# Series-resistance runaway time at reset onset

A resistive-memory cell in series with a resistive electrode forms a voltage divider. During reset the cell resistance rises, the cell takes a larger share of the applied voltage, and a rate that grows with the cell voltage rises in turn. This page derives the time scale of that feedback,

$$t^*=\frac{1}{\lambda r_0},\qquad \lambda=\frac{V R_s}{V_0\,(R_0+R_s)^2},$$

where $r_0$ is the initial value of $dR/dt$. It then shows in which limit $t^*$ is the switching time of the full model, and how it depends on $R_s$.

## Premises and conventions

1. The cell is described by one state variable, its resistance $R(t)$, with $R(0)=R_0>0$.
2. The electrode is a constant resistance $R_s>0$ in series with the cell. Capacitance and inductance are left out of the model.
3. A constant voltage $V>0$ of reset polarity is applied from $t=0$. All voltages are magnitudes in that polarity.
4. The resistance obeys
$$\frac{dR}{dt}=c\,e^{V_d/V_0},\tag{1}$$
where $V_d$ is the voltage across the cell, and $c>0$ and $V_0>0$ are constants. The constant $c$ has the unit Ω/s.

The same current $I=V/(R+R_s)$ flows through both elements, so

$$V_d=IR=\frac{V R}{R+R_s}.\tag{2}$$

At the start, $V_d=V_{d0}=VR_0/(R_0+R_s)$ and the rate is $r_0=c\,e^{V_{d0}/V_0}$.

## The feedback coefficient

Differentiating (2) with the quotient rule gives

$$\frac{dV_d}{dR}=V\,\frac{(R+R_s)-R}{(R+R_s)^2}=\frac{V R_s}{(R+R_s)^2}>0.\tag{3}$$

The positive sign makes the feedback self-reinforcing. With $R_s=0$ the slope would vanish, the cell voltage would stay at $V$, and $R$ would rise at a constant rate.

Write $\Delta=R-R_0$. The tangent to $V_d(R)$ at $R_0$ is

$$\frac{V_d}{V_0}\approx\frac{V_{d0}}{V_0}+\lambda\Delta,\qquad \lambda=\frac{1}{V_0}\left.\frac{dV_d}{dR}\right|_{R_0}=\frac{V R_s}{V_0(R_0+R_s)^2}.\tag{4}$$

The coefficient $\lambda$ has the unit 1/Ω. A resistance rise of $1/\lambda$ multiplies the linearised rate by $e$.

## Solution of the linearised equation

Inserting (4) into (1) gives

$$\frac{d\Delta}{dt}=r_0\,e^{\lambda\Delta},\qquad \Delta(0)=0.$$

Separate the variables and integrate from the initial state:

$$r_0t=\int_0^{\Delta}e^{-\lambda\Delta'}\,d\Delta'=\frac{1-e^{-\lambda\Delta}}{\lambda}.\tag{5}$$

Solving for $\Delta$ yields

$$\Delta(t)=-\frac{1}{\lambda}\ln\!\left(1-\frac{t}{t^*}\right),\qquad t^*=\frac{1}{\lambda r_0},\qquad 0\le t<t^*.\tag{6}$$

The corresponding rate is

$$\frac{d\Delta}{dt}=\frac{r_0}{1-t/t^*}.$$

It has doubled at $t=t^*/2$ and diverges as $t\to t^*$. This divergence defines the runaway time. Written with the circuit parameters,

$$t^*=\frac{V_0(R_0+R_s)^2}{c\,V R_s}\,
\exp\!\left[-\frac{V R_0}{V_0(R_0+R_s)}\right].\tag{7}$$

## What the full divider does

The divergence belongs to the linearised equation. In the full model $V_d<V$, so $dR/dt<c\,e^{V/V_0}$, and $R$ remains finite at every finite time. To connect $t^*$ with the full model, subtract the initial voltage from (2) without approximation:

$$V_d-V_{d0}=V\,\frac{R(R_0+R_s)-R_0(R+R_s)}{(R+R_s)(R_0+R_s)}
=\frac{V R_s\,\Delta}{(R_0+R_s+\Delta)(R_0+R_s)}.$$

Define the scaled rise and one dimensionless parameter,

$$x=\lambda\Delta,\qquad
\varepsilon=\frac{1}{\lambda(R_0+R_s)}=\frac{V_0(R_0+R_s)}{V R_s}.\tag{8}$$

Then $(V_d-V_{d0})/V_0=x/(1+\varepsilon x)$, and (1) becomes

$$\frac{dx}{d(t/t^*)}=\exp\!\left(\frac{x}{1+\varepsilon x}\right).\tag{9}$$

The quantity $1/\varepsilon=(V-V_{d0})/V_0$ is the initial voltage drop on the electrode in units of $V_0$. As $x$ grows, the exponent in (9) approaches $1/\varepsilon$. The rate can therefore grow by at most the factor $e^{1/\varepsilon}$, which it approaches as $R\to\infty$.

The right-hand side of (9) is positive, so $x$ increases with time and the equation can be separated. The time to reach a scaled rise $X$ is

$$\frac{t(X)}{t^*}=\int_0^X \exp\!\left(-\frac{x}{1+\varepsilon x}\right)dx.\tag{10}$$

### Bounds on the switching time

For $0\le x\le X$,

$$\frac{x}{1+\varepsilon X}\le\frac{x}{1+\varepsilon x}\le x.$$

Changing the signs, exponentiating and integrating gives

$$1-e^{-X}\;\le\;\frac{t(X)}{t^*}\;\le\;(1+\varepsilon X)\left[1-e^{-X/(1+\varepsilon X)}\right].\tag{11}$$

The lower bound is the linearised result (5). The linearised equation thus reaches a given resistance no later than the full one.

### The limit in which the runaway time is the switching time

Fix the relative rise $\delta=\Delta/(R_0+R_s)>0$ that counts as switching. By (8), $X=\delta/\varepsilon$. Now let $\varepsilon\to0$.

The difference between the exponent in the full integrand and that in the linearised one is

$$x-\frac{x}{1+\varepsilon x}=\frac{\varepsilon x^2}{1+\varepsilon x}\le\varepsilon x^2.$$

On the integration range $\varepsilon x\le\delta$, so the full integrand is at most $e^{-x/(1+\delta)}$. The mean value theorem for the exponential function then gives

$$0\le\frac{e^{-x/(1+\varepsilon x)}-e^{-x}}{\varepsilon}\le x^2e^{-x/(1+\delta)}.$$

The bound on the right is integrable over $0<x<\infty$ and does not depend on $\varepsilon$. At fixed $x$ the quotient tends to $x^2e^{-x}$. The dominated convergence theorem therefore allows the limit to be taken under the integral, with the value $\int_0^\infty x^2e^{-x}dx=2$.

The linearised integral itself is $1-e^{-\delta/\varepsilon}$, and $e^{-\delta/\varepsilon}/\varepsilon\to0$. Together,

$$\frac{t}{t^*}=1+2\varepsilon+o(\varepsilon)\qquad(\varepsilon\to0,\ \delta\ \text{fixed}).\tag{12}$$

The leading term and the first correction do not contain $\delta$. Thus $t^*$ is the leading switching time for any fixed relative resistance rise when the initial electrode drop is large compared with $V_0$.

### Closed form

The full time can also be written with the exponential integral $\mathrm{Ei}$, whose derivative is $\mathrm{Ei}'(z)=e^z/z$. Set $y=R+R_s$ and $A=V R_s/V_0$. Since $V_d/V_0=V/V_0-A/y$, separation of (1) gives

$$t=\frac{e^{-V/V_0}}{c}\Big[y\,e^{A/y}-A\,\mathrm{Ei}(A/y)\Big]_{R_0+R_s}^{R+R_s}.\tag{13}$$

To verify the antiderivative, differentiate the bracket. The first term gives $e^{A/y}-(A/y)e^{A/y}$, the second gives $+(A/y)e^{A/y}$, and their sum is the required integrand $e^{A/y}$.

## Dependence on the electrode resistance

The answer depends on which voltage is held fixed. In both cases below, $R_0$, $V_0$ and $c$ are fixed.

### Fixed applied voltage

The identity $(R_0+R_s)^2-4R_0R_s=(R_0-R_s)^2\ge0$ gives

$$\lambda\le\frac{V}{4V_0R_0},\tag{14}$$

with equality at $R_s=R_0$. The matched electrode gives the largest feedback coefficient. It does not give the shortest $t^*$, because $r_0$ also depends on $R_s$.

Set $s=R_s/R_0$ and $v=V/V_0$. Equation (7) becomes

$$t^*=\frac{R_0}{c}\,\frac{(1+s)^2}{v s}\,e^{-v/(1+s)}.$$

Taking the logarithm and differentiating,

$$\frac{d\ln t^*}{ds}=\frac{2}{1+s}-\frac1s+\frac{v}{(1+s)^2}
=\frac{s^2+v s-1}{s(1+s)^2}.\tag{15}$$

The numerator increases with $s$ and has one positive root,

$$s_m=\frac{-v+\sqrt{v^2+4}}{2}.\tag{16}$$

Hence $t^*$ falls for $s<s_m$ and rises for $s>s_m$. At $s=1$ the numerator equals $v>0$, so $s_m<1$: the minimum lies below the matched value.

This minimum does not mark the strongest runaway. At $s_m$, $v s_m=1-s_m^2$, and therefore

$$\frac1\varepsilon=\frac{v s_m}{1+s_m}=1-s_m<1.$$

The full rate then grows by less than a factor $e$, however far $R$ rises. The condition $\varepsilon\ll1$ behind (12) is not met there.

### Fixed initial cell voltage

Now adjust $V$ with $R_s$ so that $V_{d0}$, and with it $r_0$, stays fixed. Substituting $V=V_{d0}(R_0+R_s)/R_0$ into (4) gives

$$\lambda=\frac{V_{d0}}{V_0R_0}\,\frac{R_s}{R_0+R_s}.\tag{17}$$

This increases with $R_s$ and has no maximum at a finite value. Correspondingly, $t^*$ decreases towards $V_0R_0/(V_{d0}r_0)$ as $R_s\to\infty$. In that limit the source delivers the constant current $I=V_{d0}/R_0$. Then $V_d=IR$ is linear in $R$, and the linearised equation coincides with the full one.

## Numerical illustration: TiO₂ cell with a resistive Pt electrode

Consider a model cell with a TiO₂ switching layer and a Pt electrode that supplies the series resistance. The applied voltage is $V=$ 1.5 V. The assumed model parameters are $R_0=$ 1000 Ω, $R_s=$ 500 Ω, $V_0=$ 0.05 V and $c=$ 1 Ω/s. The results below belong to this model.

**Initial state.** Equation (2) gives $V_{d0}=$ 1 V, which leaves 0.500 V on the electrode. The initial rate is $r_0=$ 4.85 × 10⁸ Ω/s.

**Runaway time.** Equation (4) gives $\lambda=$ 0.00667 Ω⁻¹. Hence

$t^*=1/(\lambda r_0)=$ **309 ns**.

**Comparison with the full divider.** Here $\varepsilon=$ 0.100, and the rate can grow by at most a factor of 2.20 × 10⁴. The table lists the time to reach a given rise from (10), between the bounds (11).

| Rise $\Delta/R_0$ | Linearised time, lower bound (ns) | Full model (ns) | Upper bound (ns) |
|---|---:|---:|---:|
| 1/4 | 251 | 265 | 274 |
| 1/2 | 298 | 339 | 378 |
| 1 | 309 | 380 | 506 |

The first-order estimate $t^*(1+2\varepsilon)$ is 371 ns. The full model doubles its resistance after 380 ns.

**Matched electrode at the same applied voltage.** Raising $R_s$ to $R_0$ multiplies $\lambda$ by 1.12, but multiplies $r_0$ by 0.00674. The runaway time becomes 40.8 µs, longer by a factor of 132. The largest feedback coefficient thus occurs together with a longer runaway time than that of the original electrode.

The plot below shows $t^*$ and the time in which the full model doubles its resistance against $R_s$, with $V=$ 1.5 V, $R_0=$ 1000 Ω, $V_0=$ 0.05 V and $c=$ 1 Ω/s held fixed. The two times lie close together at large $R_s$, but at small $R_s$ the runaway time is far longer than the doubling time. The minimum of $t^*$ at $R_s=$ 33.3 Ω has no counterpart in the full model, whose doubling time rises with $R_s$ throughout.

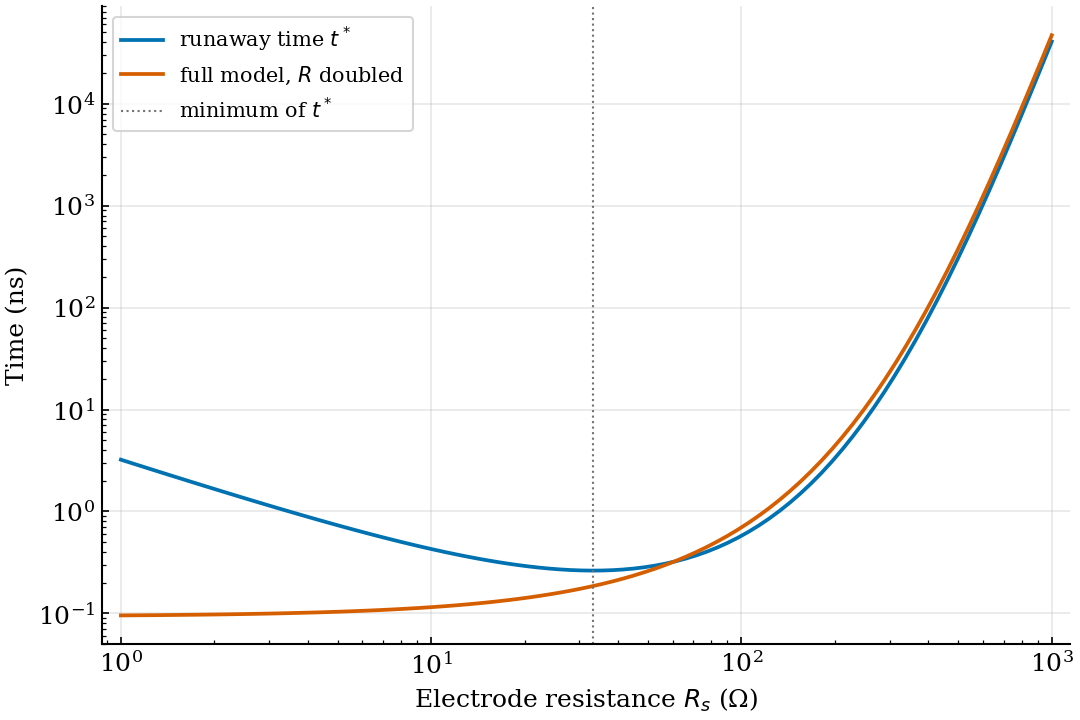

